# The Sturm–Liouville equation of time-dependent density functional theory in one dimension

## Origin of the equation

Consider $N$ particles of mass $m$ that move on the infinite line or on a ring of circumference $L$. Two such systems start at $t=0$ from the same normalised state $\Psi_0$ and evolve under

$$
H_j(t)=T+W+\sum_{i=1}^N V_j(x_i,t),\qquad T=-\frac{\hbar^2}{2m}\sum_{i=1}^N\frac{\partial^2}{\partial x_i^2},\qquad j=1,2 .
$$

The interaction $W$ is a function of the positions and is the same in both systems. Each $V_j$ is a potential energy, so the force is $-\partial_xV_j$. The densities $n_j(x,t)$ integrate to $N$ and share the initial value $n(x)$. A prime denotes $d/dx$.

A term in $V_j$ that depends on time alone multiplies the state by a phase and leaves the density unchanged. We use this freedom to make $V_2-V_1$ vanish at $x=0$. Let the first nonvanishing term in the Taylor expansion of the difference be of order $k\ge0$:

$$
V_2(x,t)-V_1(x,t)=v(x)\,\frac{t^k}{k!}+O(t^{k+1}),\qquad v(0)=0 .
$$

We take $v$ to be continuous and piecewise continuously differentiable, and we assume that the states and expectation values below can be expanded in $t$ to the orders written.

The difference $\delta\Psi=\Psi_2-\Psi_1$ of the two states obeys

$$
i\hbar\,\partial_t\,\delta\Psi=H_1\,\delta\Psi+(H_2-H_1)\Psi_2,\qquad \delta\Psi(0)=0 .
$$

The last term of the differential equation begins at order $t^k$. Hence $\delta\Psi$ begins at order $t^{k+1}$, and $H_1\delta\Psi$ does not contribute to its leading coefficient. With $U=\sum_i v(x_i)$,

$$
\delta\Psi=-\frac{i}{\hbar}\,\frac{t^{k+1}}{(k+1)!}\,U\Psi_0+o(t^{k+1}). \tag{1}
$$

To follow the density, choose a smooth test function $g(x)$, of compact support on the line and periodic on the ring. The operator $G=\sum_i g(x_i)$ has the expectation value $\langle G\rangle_j=\int g\,n_j\,dx$. It commutes with $W$ and with both potentials, so Ehrenfest's theorem gives $d\langle G\rangle_j/dt=\langle A\rangle_j$ with the same operator in both systems:

$$
A=\frac{i}{\hbar}[T,G]=-\frac{i\hbar}{2m}\sum_i\left(g''(x_i)+2g'(x_i)\frac{\partial}{\partial x_i}\right).
$$

Since $[v,\partial_x]=-v'$, we have $[U,A]=(i\hbar/m)\sum_i g'(x_i)v'(x_i)$. Inserting (1) in the bra and in the ket of $\langle A\rangle_2$ gives, to leading order,

$$
\frac{d}{dt}\int g\,(n_2-n_1)\,dx=\frac{i}{\hbar}\frac{t^{k+1}}{(k+1)!}\langle\Psi_0|[U,A]|\Psi_0\rangle=-\frac{t^{k+1}}{(k+1)!}\,\frac1m\int g'\,n\,v'\,dx .
$$

Define the source

$$
\zeta(x)=m\,\frac{\partial^{k+2}}{\partial t^{k+2}}\,(n_2-n_1)\Big|_{t=0},
$$

where the time derivative is understood after integration against $g$. Comparing the coefficients of $t^{k+1}$ yields

$$
\int g\,\zeta\,dx=-\int g'\,n\,v'\,dx\qquad\text{for every test function } g. \tag{2}
$$

This is the weak form of the Sturm–Liouville equation

$$
\frac{d}{dx}\left(n\,\frac{dv}{dx}\right)=\zeta . \tag{3}
$$

The interaction and the common potential $V_1$ have dropped out. We now regard $n$ and $\zeta$ as given and ask whether a potential $v$ exists and whether it is unique.

## Premises and first integral

The inverse problem is posed under three premises.

1. The density $n$ is continuous and strictly positive at every point, and $\int n\,dx=N$ is finite.
2. The source $\zeta$ is piecewise continuous. On the line it also satisfies $\int(1+|x|)\,|\zeta|\,dx<\infty$.
3. The potential is *admissible*. On the line this means $\int n\,|v'|\,dx<\infty$, so that the expectation value of the force exists as an absolutely convergent integral. On the ring it means that $v$ is single-valued: $v(L/2)=v(-L/2)$ in the coordinate $-L/2\le x\le L/2$.

Introduce the primitive of the source,

$$
F(x)=\int_{x_-}^{x}\zeta(y)\,dy ,
$$

with $x_-=-\infty$ on the line and $x_-=-L/2$ on the ring. By premise 2 it exists and is continuous. For a test function that vanishes near the ends of the interval, integration by parts gives $\int g\zeta\,dx=-\int g'F\,dx$. Subtracting this from (2) leaves

$$
\int g'\,(nv'-F)\,dx=0 .
$$

By the lemma of du Bois-Reymond, a piecewise continuous function that is orthogonal to all such derivatives $g'$ is constant. Therefore

$$
n(x)\,v'(x)=F(x)+C. \tag{4}
$$

Premise 1 allows division by $n$, and a second integration gives

$$
v(x)=\int_0^x\frac{F(y)+C}{n(y)}\,dy . \tag{5}
$$

Every solution with $v(0)=0$ has this form. The constant $C$ changes the force, so it cannot be absorbed in a phase. It has to be fixed by premise 3, which acts differently in the two geometries.

## The line

### Necessity

The primitive tends to zero as $x\to-\infty$ and to $\int\zeta\,dx$ as $x\to+\infty$. By (4), the product $nv'$ has the limits

$$
\lim_{x\to-\infty}nv'=C,\qquad \lim_{x\to+\infty}nv'=C+\int_{-\infty}^{\infty}\zeta\,dx .
$$

A function with a nonzero limit at either infinity is not absolutely integrable. Admissibility therefore requires both limits to vanish:

$$
C=0,\qquad \int_{-\infty}^{\infty}\zeta\,dx=0 . \tag{6}
$$

The first condition selects the solution and the second restricts the source. The second also follows from particle conservation, $\int(n_2-n_1)\,dx=0$, whenever the time derivatives may be taken under the integral.

### Sufficiency

Suppose conversely that $\int\zeta\,dx=0$. Then the primitive can also be written as $F(x)=-\int_x^\infty\zeta\,dy$. Exchanging the order of integration,

$$
\int_0^\infty|F|\,dx\le\int_0^\infty dx\int_x^\infty|\zeta(y)|\,dy=\int_0^\infty y\,|\zeta(y)|\,dy .
$$

On the negative half-line the original form of $F$ gives the corresponding bound with $|y|$ in place of $y$. For $C=0$ the two bounds add to

$$
\int n\,|v'|\,dx=\int|F|\,dx\le\int|x|\,|\zeta|\,dx<\infty ,
$$

so the potential is admissible. The closed solution on the line is

$$
v(x)=\int_0^x\frac{dy}{n(y)}\int_{-\infty}^{y}\zeta(z)\,dz . \tag{7}
$$

The same exchange of integrations without the absolute values gives the sum rule

$$
-\int n\,v'\,dx=\int x\,\zeta\,dx . \tag{8}
$$

For $k=0$ it equates the mean additional force with the first moment of the source.

### The apparent counterexample to the Runge–Gross theorem

The term of (5) proportional to $C$,

$$
v_h(x)=C\int_0^x\frac{dy}{n(y)},\qquad v_h'=\frac{C}{n}, \tag{9}
$$

solves (3) with $\zeta=0$ and is not constant when $C\neq0$. It thus appears to change the potential without changing the density at order $t^{k+2}$, whereas the Runge–Gross argument rests on a nonconstant $v$ producing a nonzero $\zeta$.

To locate the conflict, multiply (3) by $v$ and integrate by parts over an interval:

$$
\int_{x_1}^{x_2}n\,v'^2\,dx=\Big[v\,n\,v'\Big]_{x_1}^{x_2}-\int_{x_1}^{x_2}v\,\zeta\,dx .
$$

If $\zeta=0$ and the surface term vanishes as the interval expands to the whole line, the positivity of $n$ forces $v'=0$. For $v_h$, however, the surface term is

$$
C\,\big[v_h(x_2)-v_h(x_1)\big]=C^2\int_{x_1}^{x_2}\frac{dx}{n},
$$

which equals the left side and increases with the interval. The slope of $v_h$ grows like $1/n$ and so compensates the decay of the density. The force density $-nv_h'=-C$ is the same at every point, and $\int n|v_h'|\,dx$ diverges. Premise 3 therefore excludes $v_h$.

Among admissible potentials, $\zeta=0$ gives $F=0$ and, by (6), $v'=0$. Two potentials whose leading difference is admissible and nonconstant consequently produce densities that differ at order $t^{k+2}$. This is the Runge–Gross statement on the line.

## The ring

On the ring $g=1$ is a test function, and (2) gives at once

$$
\oint\zeta\,dx=0 . \tag{10}
$$

Then $F(L/2)=F(-L/2)=0$, so $F+C$ is continuous around the ring for any $C$. The constant is fixed by the single-valuedness of the potential. From (5),

$$
0=v(L/2)-v(-L/2)=\oint\frac{F}{n}\,dx+C\oint\frac{dx}{n} .
$$

A continuous positive density has a positive minimum on the ring, so the last integral is finite and positive. Hence

$$
C=-\frac{\displaystyle\oint F\,dx/n}{\displaystyle\oint dx/n}. \tag{11}
$$

Conversely, if (10) holds and $C$ has this value, both $v$ and $nv'$ are periodic. Integration by parts against a periodic $g$ then leaves no boundary term, and (2) is satisfied.

Equation (11) says that $-C$ is the average of $F$ with the weight $1/n$. Moving the lower limit of the primitive adds a constant to $F$ and subtracts the same constant from $C$, so $v'$ does not depend on where the ring is cut. For $\zeta=0$, (11) gives $C=0$ and hence $v'=0$. The homogeneous solution (9) is bounded on the ring, and it is excluded because it changes by $C\oint dx/n$ in one circuit.

**Result.** Under premises 1 and 2, equation (3) has an admissible solution if and only if the integral of $\zeta$ over the whole space vanishes. The solution is unique up to an additive constant. It is given by (5), with $C=0$ on the line and with $C$ from (11) on the ring.

## The exponential density of a delta well

### On the line

Take one particle in the well $V_1=-(\hbar^2\kappa/m)\,\delta(x)$ with $\kappa>0$. A potential $\gamma\,\delta(x)$ makes $\psi'$ jump by $2m\gamma\psi(0)/\hbar^2$, which here is $-2\kappa\psi(0)$. The bound state is therefore $\psi=\sqrt\kappa\,e^{-\kappa|x|}$, with binding energy $\hbar^2\kappa^2/2m$ and density

$$
n(x)=\kappa\,e^{-2\kappa|x|}.
$$

Let $\Psi_0=\psi$, so that $n_1$ is stationary. We seek the potential, switched on at $t=0$ (the case $k=0$), that starts a rigid displacement of the density with acceleration $a$. To order $t^2$ this means $n_2=n(x-at^2/2)=n-\tfrac12at^2n'$. With $f=ma$ the source is

$$
\zeta=-f\,n'=2f\kappa\,\operatorname{sgn}(x)\,n(x).
$$

It is odd and decays exponentially, so it satisfies premise 2 and the solvability condition in (6). Its primitive is $F=-fn$, and (7) gives

$$
v(x)=-f\,x .
$$

The force is uniform, and both sides of (8) equal $f$. This potential is unbounded but admissible, since $\int n|v'|\,dx=|f|$. The homogeneous solution is

$$
v_h(x)=\frac{C}{2\kappa^2}\,\operatorname{sgn}(x)\left(e^{2\kappa|x|}-1\right). \tag{12}
$$

For $C\ne0$ the product $v_h\psi$ grows like $e^{\kappa|x|}$, so the leading term of (1) would not be normalisable.

### On the ring

Keep the same shape for $|x|\le L/2$ and write $\lambda=\kappa L$. The normalised density is

$$
n(x)=n_c\,e^{-2\kappa|x|},\qquad n_c=\frac{\kappa}{1-e^{-\lambda}} .
$$

At the point opposite the well, the slope of $\sqrt n$ jumps by $+2\kappa\sqrt n$. Thus $\sqrt n$ is a stationary state when a barrier $+(\hbar^2\kappa/m)\,\delta(x-L/2)$ is added to $V_1$. For the same source $\zeta=-fn'$ the primitive is $F=-f\,[n(x)-n(L/2)]$.

Define the harmonic mean $\bar n$ of the density by

$$
\frac{L}{\bar n}=\oint\frac{dx}{n}=\frac{e^\lambda-1}{\kappa\,n_c},\qquad\text{so that}\qquad \bar n=\frac{\lambda\,n_c}{e^\lambda-1}.
$$

The numerator of (11) and the constant are then

$$
\oint\frac{F}{n}\,dx=-fL\left[1-\frac{n(L/2)}{\bar n}\right],\qquad C=f\,\big[\bar n-n(L/2)\big]. \tag{13}
$$

Equation (4) becomes $nv'=-f(n-\bar n)$, and the force and potential are

$$
-v'(x)=f\left[1-\frac{\lambda\,e^{2\kappa|x|}}{e^\lambda-1}\right],\qquad v(x)=-f\left[x-\frac L2\,\operatorname{sgn}(x)\,\frac{e^{2\kappa|x|}-1}{e^\lambda-1}\right]. \tag{14}
$$

The potential vanishes at $x=\pm L/2$ and therefore closes on itself. The force reverses where $n=\bar n$, at the distance

$$
x_*=\frac{1}{2\kappa}\ln\frac{e^\lambda-1}{\lambda}
$$

from the well. Its expectation value is

$$
-\oint n\,v'\,dx=f\,(1-\bar nL)=f\left[1-\frac{(\lambda/2)^2}{\sinh^2(\lambda/2)}\right].
$$

As $L\to\infty$ at fixed $x$, the force in (14) tends to $f$, which recovers the solution on the line.

### Numerical illustration

Let the well model a short-range defect in a one-dimensional semiconductor channel, with an assumed effective mass $m$ of 0.2 electron masses and an assumed decay constant $\kappa$ = 0.5 nm⁻¹. The binding energy of this model is 47.6 meV. Prescribe $f$ = 1 meV/nm, which corresponds to an acceleration of 8.79 × 10¹⁷ m/s².

On the line, suppose that the homogeneous solution (12) were added with $C=\varepsilon f\kappa$ and $\varepsilon$ = 0.001. The source would be unchanged, and the force would become $f(1-\varepsilon e^{2\kappa|x|})$. The added term, a fraction $\varepsilon$ of $f$ at the well, would cancel the uniform force at $|x|=\ln(1/\varepsilon)/2\kappa$ = 6.91 nm. At $x$ = 15 nm it would contribute 3.27 eV to the potential, where the admissible solution is −15 meV.

On a ring with $L$ = 8 nm we have $\lambda$ = 4 and $\bar n$ = 0.0380 nm⁻¹. With $C=0$ the potential would change by −6.04 meV in one circuit, according to the first relation in (13). The second relation gives the value that closes it, $C$ = 0.0287 meV/nm². The force then reverses at $x_*$ = 2.60 nm, and the two admissible solutions compare as follows.

| Quantity | Line | Ring |
|---|---|---|
| Force at $x=0$ (meV/nm) | 1 | 0.925 |
| Force at $x=L/2$ (meV/nm) | 1 | −3.07 |
| Mean force (meV/nm) | 1 | 0.696 |
| $v(x_*)$ (meV) | −2.60 | −1.67 |
| $v(L/2)$ (meV) | −4 | 0 |

The same initial acceleration of the density profile thus requires a uniform force on the line, but on the ring a force that is weaker at the well and reversed for $|x|>x_*$, so that its integral around the ring vanishes.

How large must the ring be for the force near the well to resemble that on the line? The plot shows the force (14) for $\kappa$ = 0.5 nm⁻¹ and $f$ = 1 meV/nm, around the whole ring with $L$ = 8 nm, where it reverses at the marked points $\pm x_*$, and over the same interval for rings with $L$ = 12 nm and 16 nm. As the ring grows, the reversal moves out of this interval, and on the largest ring the force near the well is already close to the uniform value $f$.

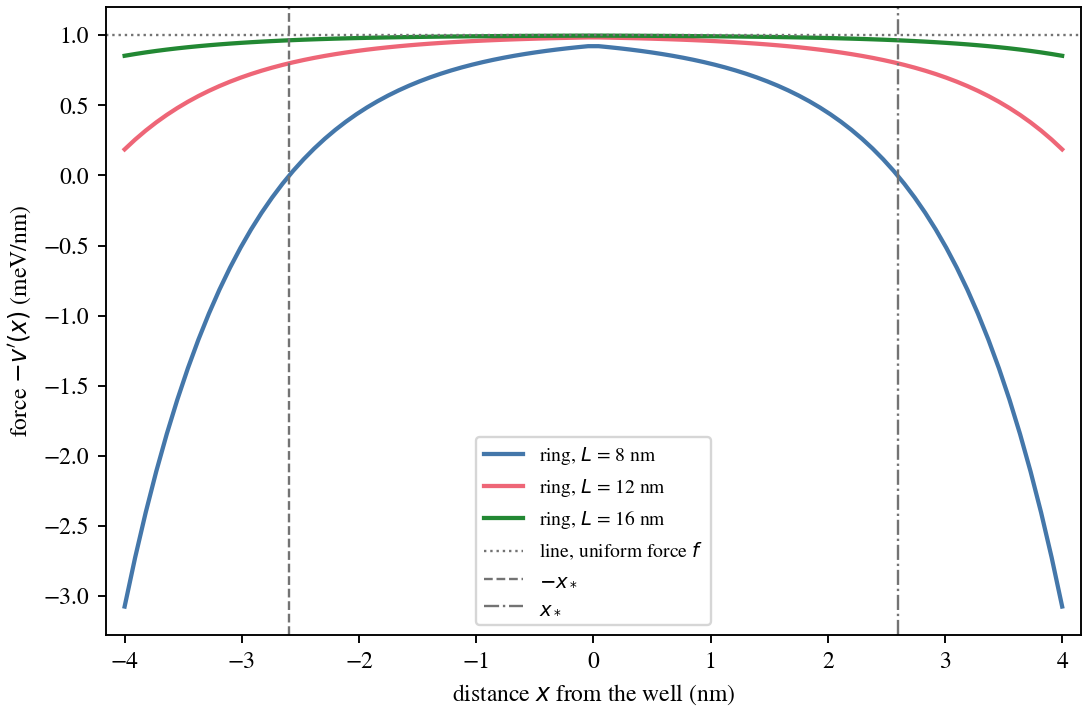

